# Linearity in the Foster theorem for junction thermal impedance

## Statement

**Theorem.** A structure has finitely many thermal nodes with positive constant heat capacities. They are joined by constant positive conductances, and each node has a path to ambient. Heat enters at node 1, where the temperature is also read. Then

$$Z(s)=\sum_i\frac{R_i}{1+s\tau_i},\qquad Z(t)=\sum_i R_i\left(1-e^{-t/\tau_i}\right),\qquad R_i\ge 0,\ \tau_i>0 .$$

Here $Z(s)$ is the Laplace transform of the temperature rise divided by that of the power, and $Z(t)$ is the rise per watt after a power step. $Z(t)$ is increasing and concave.

**The assumption examined.** The conductances do not depend on temperature. Let the conductivity of layer $j$ instead be $k_j(\theta)=k_{j0}(1-\beta_j\theta)$, with $\theta$ the rise above ambient. For a series stack with small-signal layer resistances $r_j$, the steady junction resistance at power $P$ is then

$$\frac{\theta_1(\infty)}{P}=\sum_j r_j+P\sum_j\beta_j r_jM_j+O(P^2),$$

where $M_j$ is the small-signal steady rise per watt, averaged over the two faces of layer $j$.

**Size.** In the model of a SiC MOSFET on a silicon nitride substrate treated below, the first correction at 100 W is 3.3 percent of the small-signal steady resistance.

## Where linearity enters

Let $C$ be the diagonal matrix of heat capacities, $K$ the conductance matrix and $b=(1,0,\dots)^T$. The heat balance is

$$C\dot\theta+K\theta=Pb,\qquad \theta(0)=0 .$$

$K$ is symmetric, and it is positive definite because each node has a path to ambient. Hence $A=C^{-1/2}KC^{-1/2}$ has positive eigenvalues $\lambda_i$ and orthonormal eigenvectors $v_i$. Expansion in these vectors gives

$$Z(s)=b^T(K+sC)^{-1}b=\sum_i\frac{(v_i\cdot b)^2}{C_1(\lambda_i+s)} .$$

So $\tau_i=1/\lambda_i$ and $R_i=(v_i\cdot b)^2/(C_1\lambda_i)\ge0$. Since $\sum_i(v_i\cdot b)^2=1$, at least one $R_i$ is positive. Therefore $\dot Z(t)>0$ and $\ddot Z(t)<0$.

Linearity enters when the balance is written with a constant $K$: the modes then evolve independently, and the response is proportional to $P$.

## First correction

**Law of one layer.** Let a layer of thickness $d$ and area $S$ carry a quasi-steady flow $\phi$ between faces at rises $\theta_p$ and $\theta_q$. Heat storage stays assigned to the nodes. Integration of $k\,d\theta$ across the layer gives

$$\phi=\frac{S}{d}\int_{\theta_q}^{\theta_p}k_0(1-\beta\theta)\,d\theta
=g\,(\theta_p-\theta_q)\left[1-\frac{\beta}{2}(\theta_p+\theta_q)\right],\qquad g=\frac{Sk_0}{d}=\frac1r .$$

For layer $j$ let $a_j\cdot\theta=\theta_p-\theta_q$ and $m_j\cdot\theta=(\theta_p+\theta_q)/2$, with zero rise at ambient. The balance becomes

$$C\dot\theta+K\theta=Pb+\sum_j\beta_jg_j(m_j\cdot\theta)(a_j\cdot\theta)\,a_j,\qquad K=\sum_jg_ja_ja_j^T .$$

**Expansion in power.** Put $\theta=Pz+P^2\zeta+O(P^3)$ at fixed time. The first order is the linear problem, with $z_1=Z(t)$. The second order is

$$C\dot\zeta+K\zeta=\sum_j\beta_jg_j(m_j\cdot z)(a_j\cdot z)\,a_j,\qquad \zeta(0)=0 .$$

The matrix $e^{-C^{-1}Kt}C^{-1}=C^{-1/2}e^{-At}C^{-1/2}$ is symmetric. The response at node 1 to a unit heat pulse distributed as $a_j$ is therefore $a_j\cdot\dot z(t)$. Superposition of pulses gives

$$\frac{\theta_1(t)}{P}=Z(t)+P\sum_j\beta_jg_j\int_0^t(m_j\cdot z)(a_j\cdot z)\Big|_{t-x}\;a_j\cdot\dot z(x)\,dx+O(P^2).$$

**Steady limit.** At long times the factors taken at $t-x$ tend to constants, and the integral of $a_j\cdot\dot z$ tends to $a_j\cdot z(\infty)$. The coefficient of $P$ becomes

$$\sum_j\beta_jg_j\,[m_j\cdot z(\infty)]\,[a_j\cdot z(\infty)]^2 .$$

In a series stack each layer carries the full power, so $g_ja_j\cdot z(\infty)=1$. With $M_j=m_j\cdot z(\infty)$ this is the stated result.

## What the correction does to the Foster form

Take one node with capacity $C_1$, joined to ambient by one layer of resistance $R$. Let $\tau=RC_1$, $x=t/\tau$ and $\varepsilon=\beta PR$. The convolution gives

$$\frac{\theta_1}{PR}=1-e^{-x}+\frac{\varepsilon}{2}\left(1-2xe^{-x}-e^{-2x}\right)+O(\varepsilon^2).$$

To the same order in $\varepsilon$ at fixed $x$, this equals

$$\left(1-e^{-(1-\varepsilon)x}\right)+\frac{\varepsilon}{2}\left(1-e^{-2x}\right).$$

For $0<\varepsilon<1$ this is again a Foster sum. The original time constant has grown to $\tau/(1-\varepsilon)$, and a second term has appeared with resistance $\varepsilon R/2$ and time constant $\tau/2$. Two consequences follow for this one-node structure:

- To first order, a good Foster fit at one power does not prove linearity. The dependence of the fitted parameters on $P$ reveals the correction.
- The number of fitted terms can exceed the number of heat capacities.

## Size for a SiC MOSFET on silicon nitride

The model is a series stack of die, ceramic substrate and cooler. Its nodes are the die top, the substrate top and the cooler top. The parameters in this table are assumed, with resistances and coefficients referred to ambient temperature. The results belong to this model.

| Layer | $r_j$ (K/W) | Capacity of its top node (J/K) | $\beta_j$ (1/K) |
|---|---:|---:|---:|
| SiC die | 0.02 | 0.01 | 0.004 |
| Silicon nitride substrate | 0.16 | 0.1 | 0.002 |
| Cooler | 0.3 | 5 | 0 |

With subscripts d, c and h for die, ceramic and cooler, the mean rises per watt are

$$M_d=r_h+r_c+\frac{r_d}{2},\qquad M_c=r_h+\frac{r_c}{2}.$$

At $P=$ 100 W the die contributes 3.76 mK/W and the substrate 12.2 mK/W. The sum, 15.9 mK/W, raises the steady junction by 1.59 K above the linear value of 48 K.

The part containing $r_h$ is $Pr_h(\beta_dr_d+\beta_cr_c)$, which makes up 75.4 percent of the correction. Thus most of the correction comes from the cooler lifting the temperature of the layers above it, although the cooler's own resistance is constant.

The convolution gives the growth in time:

| Time after the step | Linear $Z$ (mK/W) | First correction (mK/W) | Ratio (percent) |
|---|---:|---:|---:|
| 10 ms | 87.4 | 0.625 | 0.716 |
| 100 ms | 192 | 4.14 | 2.16 |
| 1 s | 320 | 9.31 | 2.91 |
| Steady state | 480 | 15.9 | 3.32 |

The ratio rises from row to row. One common factor applied to the linear curve therefore cannot reproduce the corrected values.

**Check against the full layer law.** In steady state the stack can be solved without expansion, from the cooler upward. The cooler top is at $\theta_h=Pr_h$. For a layer with lower face at $\theta_q$, the upper face obeys

$$\theta_p-\frac{\beta}{2}\theta_p^2=u,\qquad u=\theta_q-\frac{\beta}{2}\theta_q^2+Pr,$$

$$\theta_p=\frac{1-\sqrt{1-2\beta u}}{\beta},\qquad 2\beta u<1 .$$

This root joins continuously to zero rise at zero power. Applied to the substrate and then to the die, it gives a junction rise of 49.8 K. The full shift from the linear value is 1.82 K, against 1.59 K from the first correction. The difference, 0.23 K, is the sum of all higher orders in $P$ for this model.

The steady rise per watt from the full layer law bends upward, away from the straight line of the first correction, as the power grows. Both are plotted against $P$, with the small-signal layer resistances and the coefficients $\beta_j$ fixed at their values in the table of layers. At low power they approach the linear value of 0.480 K/W.

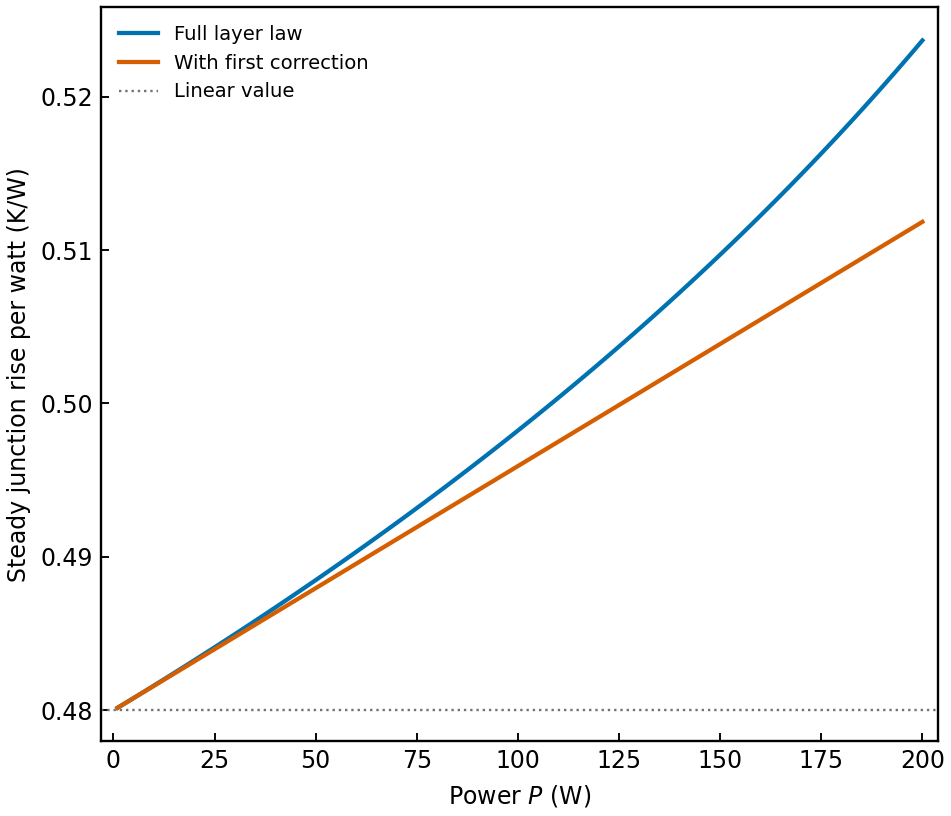

